# Which embedding leaves the least three-body energy?

Three polarisable point dipoles sit head to tail on a line, 3 Å apart, in a linear-response model without exchange, charge transfer or dispersion. Each monomer and each pair is computed in the field of fixed dipoles on the absent sites. The curves show the energy summed through two-body order.

Order these settings by the size of the three-body term still missing, smallest first:

- **A**: no embedding
- **B**: true trimer dipoles, $\lambda=1.5$
- **C**: permanent dipoles, $\lambda=1$
- **D**: permanent dipoles, $\lambda=2$

Then name the site type, end or middle, whose true dipole is better matched at the dashed minimum. The permanent dipoles are 0.40 e Å; the true ones are 0.462 (ends) and 0.503 e Å (middle).

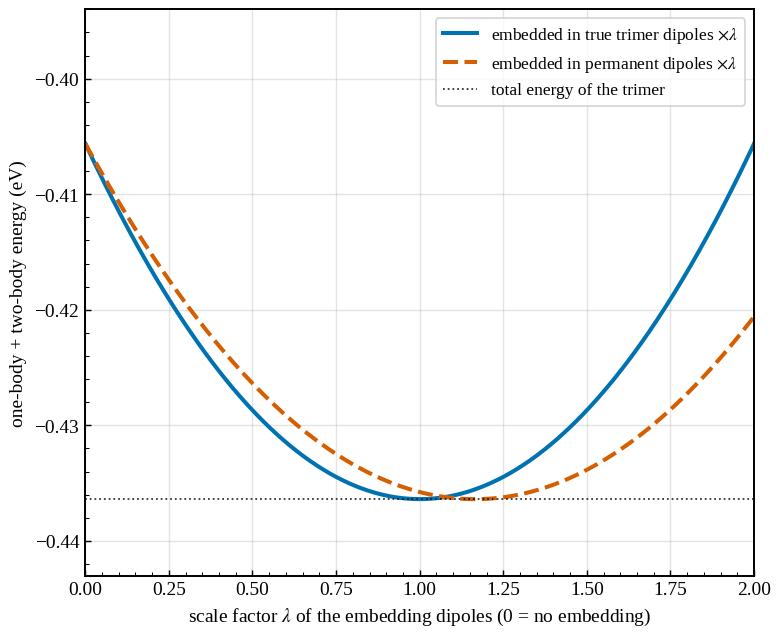

## Reasoning

The missing term is the vertical gap between curve and dotted line. The order is **C, B, D, A**.

The gap is quadratic in the errors of the embedding dipoles. On the blue curve all errors scale as $1-\lambda$, so B keeps a quarter of A's gap. Follow that curve to its right end: doubling the true dipoles is exactly as bad as leaving them out.

For the second question, multiply $\lambda$ at the dashed minimum by 0.40 e Å. The product lies close to the true dipole of the **ends**, and clearly below that of the middle.

The reason is that a three-body term needs fields from two different sources meeting at one site. With $u$ the error of each end dipole and $v$ that of the middle one, the gap is to leading order proportional to

$$4u^2+uv .$$

There is no $v^2$, because there is only one middle dipole. Changing $\lambda$ shifts $u$ and $v$ equally, so the curve is stationary where $9u+v=0$: the end error is only a ninth of the middle error, with opposite sign.

At that minimum the middle dipole is still about 7% too small, yet the dashed curve meets the dotted line to within the line width. A vanishing three-body term therefore doesn't certify the embedding dipoles.